\section*{What does ``high barrier'' cost in the subband levels of a GaN/AlGaN electron gas?}

\textbf{Question}

I am treating the two-dimensional electron gas in a GaN channel under Al$_{0.2}$Ga$_{0.8}$N as a triangular well with electric field $F$ and effective mass $m_w$, closed on one side by a barrier of height $V_b$ and effective mass $m_b$. For a high barrier with decay constant $k_b=\sqrt{2m_bV_b}/\hbar$, continuity of $\psi$ and $\psi'/m$ gives the shift of each level from its hard-wall position, and the probability of finding the electron in the barrier, to leading order (subscript L) as
\begin{equation}
\Delta E_{\mathrm L}=-\frac{eF\,m_b}{m_wk_b},
\qquad
P_{\mathrm L}=\frac{eF\,m_b^2}{m_w\hbar^2k_b^3}.
\label{eq:lead}
\end{equation}
Neither expression contains the level index, although a level of energy $E$ lies $V_b-E$ below the top of the barrier and that distance differs from level to level. Where does the derivation use the assumption that the barrier is high? What is the first correction when that assumption is dropped, and how large is it for a model of this interface? Can I repair the formulas by evaluating the decay constant at the energy of the level?

\bigskip
\textbf{Answer}

The assumption is used twice, once on each side of the interface, and the two errors have opposite signs. Let $r_n$ be the hard-wall energy of level $n$ divided by $V_b$, and let $\mu=m_b/m_w$. The first correction multiplies the shift by $1+(1/2-\mu/3)\,r_n$ and the probability by $1+(3/2-\mu)\,r_n$. Changing the decay constant alone removes one of the two errors and leaves the other, which for $\mu>3/4$ makes the result worse at this order. To derive this I first solve the problem for a barrier of finite height, and then locate the two steps that turn that solution into \eqref{eq:lead}.

\subsection*{1. The model at finite barrier height}

Take $z$ normal to the interface, with the barrier at $z<0$ and the channel at $z>0$, and let $e>0$ be the elementary charge. Energies are measured from the conduction-band edge of the channel at $z=0$, so $V_b$ is the conduction-band offset. The in-plane wave vector is zero, so the levels are the subband minima. The envelope function obeys
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+V(z)\,\psi=E\,\psi ,
\label{eq:schr}
\end{equation}
with $m=m_b$, $V=V_b$ for $z<0$ and $m=m_w$, $V=eFz$ for $z>0$. The function $\psi$ is continuous, and integrating \eqref{eq:schr} across $z=0$ shows that $\psi'/m$ is continuous too.

The premises kept throughout are one parabolic band on each side, an abrupt interface, a flat barrier of unlimited thickness, and a uniform field $F>0$ that is held fixed when $V_b$ is varied. The premise under examination is $E\ll V_b$.

The channel has a natural length and a natural energy,
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_weF}\right)^{1/3},
\qquad
E_*=eF\ell=\frac{\hbar^2}{2m_w\ell^2}.
\label{eq:scales}
\end{equation}
With $\eta=E/E_*$, equation \eqref{eq:schr} in the channel becomes Airy's equation in the variable $z/\ell-\eta$. For $0<E<V_b$ the continuous solution that decays in both directions is
\begin{equation}
\psi(z)=
\begin{cases}
C\,\mathrm{Ai}(z/\ell-\eta), & z>0,\\[2pt]
C\,\mathrm{Ai}(-\eta)\,e^{\kappa z}, & z<0,
\end{cases}
\qquad
\kappa=k_b\sqrt{1-\frac{E}{V_b}} .
\label{eq:psi}
\end{equation}
A hard wall requires $\mathrm{Ai}(-\eta)=0$. Writing the zeros of $\mathrm{Ai}$ as $-a_n$, with $n=1,2,\dots$, the hard-wall levels are $E_n^\infty=a_nE_*$, where $a_1=2.338$ and $a_2=4.088$.

At finite $V_b$, continuity of $\psi'/m$ reads $\psi'(0^+)/m_w=\kappa\,\psi(0)/m_b$, or
\begin{equation}
\frac{\psi(0)}{\psi'(0^+)}=\frac{\mu}{\kappa}.
\label{eq:robin}
\end{equation}
The barrier thus acts on the channel through the length $\mu/\kappa$. Define its value at zero energy, and the ratio of that value to the length of the well, by
\begin{equation}
\lambda=\frac{\mu}{k_b},
\qquad
\delta=\frac{\lambda}{\ell}.
\end{equation}
Since $V_b=\hbar^2k_b^2/(2m_b)$, we have $E_*/V_b=\mu/(k_b\ell)^2=\delta^2/\mu$. The quantities in the question can therefore be written as
\begin{equation}
r_n=\frac{E_n^\infty}{V_b}=\frac{a_n\delta^2}{\mu},
\qquad
\Delta E_{\mathrm L}=-eF\lambda=-E_*\delta,
\qquad
P_{\mathrm L}=\frac{eF\lambda}{2V_b}=\frac{\delta^3}{2\mu}.
\label{eq:dict}
\end{equation}
The high-barrier limit is $\delta\to0$ at fixed $n$ and $\mu$. In that limit $r_n$ is of second order in $\delta$ and $P_{\mathrm L}$ is of third order.

Inserting \eqref{eq:psi} into \eqref{eq:robin} gives the eigenvalue condition,
\begin{equation}
\frac{\mathrm{Ai}(-\eta)}{\mathrm{Ai}'(-\eta)}=g,
\qquad
g=\frac{\mu}{\kappa\ell}=\frac{\delta}{\sqrt{1-\eta\,\delta^2/\mu}} .
\label{eq:cond}
\end{equation}

The probability follows from two integrals. Airy's equation $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ shows that the derivative of $\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2$ is $-\mathrm{Ai}(x)^2$. Using this in the channel, and \eqref{eq:cond} to eliminate $\mathrm{Ai}(-\eta)$ and $\kappa$, we obtain for real $C$
\begin{align}
\int_0^\infty\psi^2\,dz&=C^2\ell\,\mathrm{Ai}'(-\eta)^2\,(1+\eta g^2),
\label{eq:normw}\\
\int_{-\infty}^0\psi^2\,dz&=\frac{C^2\,\mathrm{Ai}(-\eta)^2}{2\kappa}
=C^2\ell\,\mathrm{Ai}'(-\eta)^2\,\frac{g^3}{2\mu}.
\label{eq:normb}
\end{align}
The fraction of the total that lies in the barrier is
\begin{equation}
P=\frac{g^3/(2\mu)}{1+\eta g^2+g^3/(2\mu)} .
\label{eq:P}
\end{equation}
Equations \eqref{eq:cond} and \eqref{eq:P} hold for any bound level of the model. No expansion in $E/V_b$ has been made so far.

\subsection*{2. Where the assumption enters}

For level $n$ put $\eta=a_n-s$, so that the shift from the hard-wall position is $\Delta E_n=-E_*s=-eF\ell s$. The channel function in \eqref{eq:psi}, continued to negative $z$, vanishes at $z=-\ell s$. The level is therefore that of a triangular well whose hard wall has been moved back by $\ell s$, to a point where the continued potential $eFz$ is lower by $eF\ell s$. Finding the shift means finding the position of this displaced node.

Call the left side of \eqref{eq:cond} $f(s)=\mathrm{Ai}(s-a_n)/\mathrm{Ai}'(s-a_n)$. By Airy's equation it satisfies
\begin{equation}
\frac{df}{ds}=1+(a_n-s)\,f^2,
\qquad f(0)=0 .
\label{eq:ricc}
\end{equation}
Let $-b_n$ be the $n$th zero of $\mathrm{Ai}'$, for which $0<b_n<a_n$. As $s$ runs from $0$ to $a_n-b_n$, the function $f$ rises monotonically from zero to infinity. If $r_n<1$, the right side $g$ is finite and positive on this interval and falls as $s$ grows. There is then a single root in the interval, and it has $s>0$: the finite barrier lowers the level.

\emph{First use, in the barrier.} We replace $\kappa$ by $k_b$, which turns $g$ into $\delta$. This discards $E/V_b$ under the square root in \eqref{eq:psi}, and so requires $r_n\ll1$.

\emph{Second use, in the channel.} We replace $f(s)$ by $s$, keeping the first term on the right of \eqref{eq:ricc}. This treats the wave function as a straight line between the interface and the displaced node, a distance of about $\lambda$. The wave number in the channel at the interface is $k=\sqrt{2m_wE}/\hbar$, so the step requires $(k\lambda)^2\ll1$. At the hard-wall energy,
\begin{equation}
(k\lambda)^2=a_n\delta^2=\mu\,r_n .
\label{eq:klam}
\end{equation}
At a fixed mass ratio this is again the condition $r_n\ll1$. The two uses are governed by the same small quantity, and their errors must be kept together.

With both replacements, \eqref{eq:cond} reduces to $s=\delta$, which is $\Delta E_n=-eF\lambda$. In \eqref{eq:P} the first replacement turns the numerator into $\delta^3/(2\mu)$. The second drops $\eta g^2$ from the denominator, because this term equals $(k\lambda)^2$ to lowest order, and with it goes the term in $g^3$, which is of higher order still. What remains is $P=\delta^3/(2\mu)$. By \eqref{eq:dict} these are the two results \eqref{eq:lead}.

The level index has disappeared for two reasons. The node is displaced by the same length $\lambda$ for each level. In addition, \eqref{eq:normw} with $g=0$ shows that each normalised hard-wall state has the same squared slope at the wall, $\psi'(0^+)^2=1/\ell^3$. Each level therefore starts its tail with the same amplitude $\lambda\,|\psi'(0^+)|$ and decays with the same constant $k_b$.

\subsection*{3. The first correction to the shift}

Both sides of \eqref{eq:cond} are analytic in $s$ and $\delta$ near $s=\delta=0$, and there the derivative of $f-g$ with respect to $s$ equals 1. By the implicit function theorem $s$ has a power series in $\delta$ that converges for small enough $\delta$. I carry it two orders beyond the first correction, so that the remainder can be examined as well.

Integrating \eqref{eq:ricc} by iteration, starting from $f=s$, gives
\begin{equation}
f(s)=s+\frac{a_n}{3}s^3-\frac14s^4+\frac{2a_n^2}{15}s^5+O(s^6).
\end{equation}
Solving $f(s)=g$ for $s$ by reversion of this series gives
\begin{equation}
s=g-\frac{a_n}{3}g^3+\frac14g^4+\frac{a_n^2}{5}g^5+O(g^6).
\label{eq:inv}
\end{equation}
On the barrier side we expand the square root in \eqref{eq:cond}. It is sufficient to insert $\eta=a_n-\delta+O(\delta^3)$, since the omitted part of $\eta$ first affects $g$ at sixth order:
\begin{equation}
g=\delta+\frac{a_n}{2\mu}\delta^3-\frac{1}{2\mu}\delta^4+\frac{3a_n^2}{8\mu^2}\delta^5+O(\delta^6).
\label{eq:gser}
\end{equation}
Substituting \eqref{eq:gser} into \eqref{eq:inv} and collecting powers yields
\begin{equation}
\begin{split}
s={}&\delta+a_n\left(\frac{1}{2\mu}-\frac13\right)\delta^3
+\left(\frac14-\frac{1}{2\mu}\right)\delta^4\\
&+a_n^2\left(\frac{3}{8\mu^2}-\frac{1}{2\mu}+\frac15\right)\delta^5+O(\delta^6).
\end{split}
\label{eq:sser}
\end{equation}
There is no term in $\delta^2$. The wave function has zero curvature at its node, so $f$ has no quadratic term, and $\kappa$ departs from $k_b$ at relative order $\delta^2$. The first correction to the shift is thus of relative order $\delta^2$, that is, of order $r_n$. In the variables of \eqref{eq:dict},
\begin{equation}
\boxed{\;\Delta E_n=-\frac{eF\,m_b}{m_wk_b}
\left[1+\left(\frac12-\frac{\mu}{3}\right)r_n+O(\delta^3)\right].\;}
\label{eq:dE}
\end{equation}
The next two terms inside the bracket, also read from \eqref{eq:sser}, are
\begin{equation}
-\left(1-\frac{\mu}{2}\right)P_{\mathrm L}
+\left(\frac38-\frac{\mu}{2}+\frac{\mu^2}{5}\right)r_n^2 ,
\label{eq:next}
\end{equation}
of orders $\delta^3$ and $\delta^4$. The first of them is the same for each level.

The two parts of the coefficient in \eqref{eq:dE} belong to the two uses of the assumption. The part $+r_n/2$ comes from the barrier: the level decays more slowly than $k_b$ implies, so the length $\mu/\kappa$ exceeds $\lambda$ and the level drops further. The part $-\mu r_n/3$ comes from the channel, where the wave function bends towards the axis and reaches its node sooner than its tangent does. A wave $\sin k(z+d)$ has $\psi/\psi'=\tan(kd)/k$ at $z=0$. Setting this equal to $\lambda$ gives $d=\lambda\,[1-(k\lambda)^2/3+\dots]$, which reproduces that part through \eqref{eq:klam}.

For $\mu<3/2$ the barrier part is the larger, and the first correction lowers the level further. For $\mu>3/2$ the first correction changes sign, and at $\mu=3/2$ it vanishes.

This settles the proposed repair. Replacing $k_b$ by $\kappa$ in the leading shift produces the factor $1+r_n/2$ and omits the channel part, leaving a relative error of magnitude $\mu r_n/3$. The unrepaired formula has a relative error of magnitude $|1/2-\mu/3|\,r_n$. The first exceeds the second when $\mu>3/4$, a range that includes equal masses.

The correction also changes the distance between subbands, which the leading shift leaves untouched. Subtracting \eqref{eq:dE} for two levels and using $eF\lambda=2V_bP_{\mathrm L}$ gives
\begin{equation}
E_{n'}-E_n=\left(E_{n'}^\infty-E_n^\infty\right)
\left[1-\left(1-\frac{2\mu}{3}\right)P_{\mathrm L}+O(\delta^5)\right].
\label{eq:gap}
\end{equation}
The remainder is of fifth order because the $\delta^4$ term of \eqref{eq:sser} cancels in the difference. At this order all spacings are rescaled by one common factor, and they shrink when $\mu<3/2$.

\subsection*{4. The first correction to the probability}

In \eqref{eq:P}, equation \eqref{eq:gser} makes the numerator $P_{\mathrm L}\,[1+3r_n/2+O(\delta^3)]$, and \eqref{eq:klam} makes the denominator $1+\mu r_n+O(\delta^3)$. Hence
\begin{equation}
\boxed{\;P_n=\frac{eF\,m_b^2}{m_w\hbar^2k_b^3}
\left[1+\left(\frac32-\mu\right)r_n+O(\delta^3)\right].\;}
\label{eq:Pcorr}
\end{equation}
The same two effects compete here. The factor $\kappa^{-3}$ enlarges the weight of the tail, while the factor $1+\eta g^2$ in \eqref{eq:normw} reduces the slope of the normalised function at the interface.

The relative correction in \eqref{eq:Pcorr} is three times that in \eqref{eq:dE}, and the Hellmann--Feynman theorem shows why. The matching conditions do not contain $V_b$, and the derivative of the Hamiltonian with respect to $V_b$ is the projector on $z<0$. For a normalised bound state at fixed field and masses, therefore, $P_n=\partial E_n/\partial V_b$. Since $\delta\propto V_b^{-1/2}$,
\begin{equation}
P_n=-E_*\frac{ds}{d\delta}\,\frac{\partial\delta}{\partial V_b}
=\frac{E_*\delta}{2V_b}\,\frac{ds}{d\delta}
=P_{\mathrm L}\,\frac{ds}{d\delta}.
\label{eq:HF}
\end{equation}
The corresponding relation for the shift is $\Delta E_n=\Delta E_{\mathrm L}\,s/\delta$. A term in $\delta^j$ in \eqref{eq:sser} thus makes a relative contribution to the probability $j$ times as large as its relative contribution to the shift. The first correction has $j=3$, which confirms \eqref{eq:Pcorr}. The two terms of \eqref{eq:next} enter the probability multiplied by 4 and by 5.

\subsection*{5. How large it is for GaN under Al$_{0.2}$Ga$_{0.8}$N}

I represent the interface by a model with three assumed parameters: a conduction-band offset $V_b=0.35$~eV, a channel mass $m_w=0.2\,m_e$ and a barrier mass $m_b=0.22\,m_e$, where $m_e$ is the free-electron mass. Their ratio is $\mu=1.1$. The numbers below are results of this model and rest on these assumed values.

The field is tied to the electron sheet density $n_s$, which I take as $5 \times 10^{12}\ \mathrm{cm^{-2}}$. Suppose that the channel contains no charge besides these electrons and that the field vanishes far below the interface. By Gauss's law the field at depth $z$ then has magnitude $eN(z)/(\epsilon_r\epsilon_0)$, where $N(z)$ is the number of electrons per unit area lying deeper than $z$. Averaged over the electrons, $N$ equals $n_s^{-1}\int_0^{n_s}N\,dN=n_s/2$. I adopt the corresponding mean field as the uniform field of the model,
\begin{equation}
F=\frac{e\,n_s}{2\epsilon_r\epsilon_0}.
\label{eq:field}
\end{equation}
With $z$ along the $c$ axis, the relevant static dielectric constant of GaN is $\epsilon_r=10.4$ (compiled value at 300~K, Ioffe Institute).

This gives $F=435$~kV/cm, $\ell=1.64$~nm and $E_*=71.2$~meV for the channel, and $1/k_b=0.703$~nm and $\lambda=0.774$~nm for the barrier. The expansion parameter is $\delta=0.473$. The lowest hard-wall level lies about halfway up the barrier. The third has $r_3=1.12$ and lies above its top, so I treat $n=1$ and $n=2$.

In the following table, ``corrected'' means \eqref{eq:dE} or \eqref{eq:Pcorr} without the remainder. ``Numerical'' means the root of the unexpanded condition \eqref{eq:cond}, and \eqref{eq:P} evaluated at that root.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $n=1$ & $n=2$\\
\hline
$E_n^\infty$ (meV) & $166.4$ & $290.9$\\
$r_n$ & $0.475$ & $0.831$\\
\hline
$\Delta E_n$, leading (meV) & $-33.7$ & $-33.7$\\
$\Delta E_n$, corrected (meV) & $-35.8$ & $-37.4$\\
$\Delta E_n$, numerical (meV) & $-35.4$ & $-38.7$\\
\hline
$P_n$, leading (\%) & $4.81$ & $4.81$\\
$P_n$, corrected (\%) & $5.72$ & $6.41$\\
$P_n$, numerical (\%) & $5.53$ & $7.82$\\
\hline
\end{tabular}
\end{center}

\emph{Ground level.} The barrier part of the correction increases the magnitude of the shift by $23.8\,\%$, and the channel part reduces it by $17.4\,\%$. The net first correction is $6.3\,\%$, an extra lowering by $2.1$~meV. For the probability the first correction is $19.0\,\%$ of the leading value. Including it reduces the distance from the numerical shift from $1.7$~meV to $0.39$~meV. By comparison, the repair $-eF\mu/\kappa$, with $\kappa$ taken at the numerical level, gives $-42.5$~meV, which is further from the numerical shift than the leading formula is.

The two terms of \eqref{eq:next} amount to $-2.2\,\%$ and $+1.5\,\%$ for this level. Each is smaller in magnitude than the first correction, and their sum is negative, in agreement with the slight overshoot of the corrected shift in the table.

\emph{Second level.} The first correction is $11.1\,\%$ for the shift and $33.2\,\%$ for the probability, while the numerical values exceed the leading ones by $14.9\,\%$ and $62.7\,\%$. The term in $r_2^2$ in \eqref{eq:next} is now $+4.6\,\%$ and outweighs the negative term before it, in agreement with the corrected shift falling short. For the probability, the first correction accounts for about half of the deviation from the leading value.

The same holds for the spacing of the two subbands. Its hard-wall value of $124.5$~meV is reduced by $1.6$~meV according to \eqref{eq:gap}, and by $3.3$~meV according to the numerical roots.

\emph{Dependence on density.} At fixed offset and masses, \eqref{eq:scales} and \eqref{eq:field} give $r_n\propto n_s^{2/3}$, so the relative first corrections grow as $n_s^{2/3}$. The next table shows, for the ground level at three densities, the percentage by which the corrected and the numerical results exceed the leading ones in magnitude.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & & \multicolumn{2}{c}{shift (\%)} & \multicolumn{2}{c}{probability (\%)}\\
$n_s$ ($\mathrm{cm^{-2}}$) & $r_1$ & corrected & numerical & corrected & numerical\\
\hline
$10^{12}$ & $0.163$ & $2.2$ & $1.9$ & $6.5$ & $5.4$\\
$5 \times 10^{12}$ & $0.475$ & $6.3$ & $5.2$ & $19.0$ & $15.1$\\
$10^{13}$ & $0.755$ & $10.1$ & $8.1$ & $30.2$ & $24.0$\\
\hline
\end{tabular}
\end{center}

At each of these densities the first correction has the sign of the numerical deviation and overestimates it by between a tenth and a third. The numerical ground-level shift of the model stays within a tenth of the leading value even at the highest density, where $r_1$ is about three quarters. The near cancellation of the barrier and channel parts leaves a coefficient $1/2-\mu/3=0.133$ in front of $r_1$ in the shift. In the barrier probability the coefficient is $3/2-\mu=0.400$, and the relative deviation from the leading value is about three times as large.

The plot below follows the percentage by which the ground-level shift exceeds its leading value as the density varies, at fixed $V_b=0.35$~eV, $m_w=0.2\,m_e$ and $m_b=0.22\,m_e$. The corrected result \eqref{eq:dE} stays close to the numerical one and approaches it as $n_s$ falls. The repair $-eF\mu/\kappa$, with $\kappa$ taken at the numerical level, omits the channel part and lies further from the numerical shift than the leading formula does over the whole range.

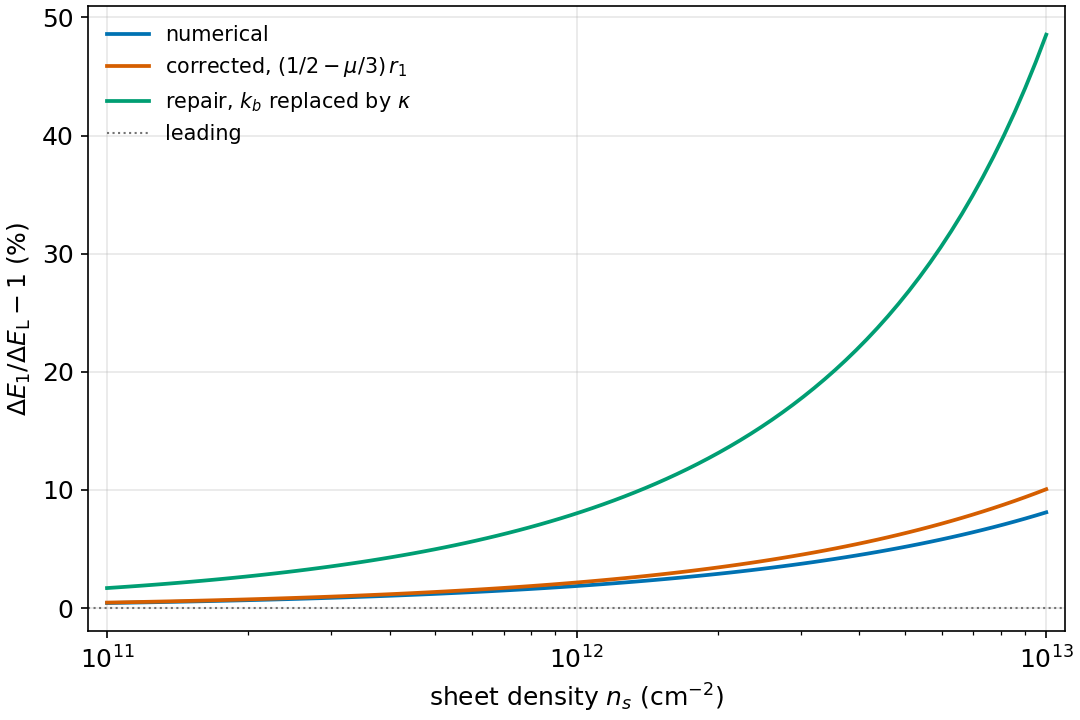

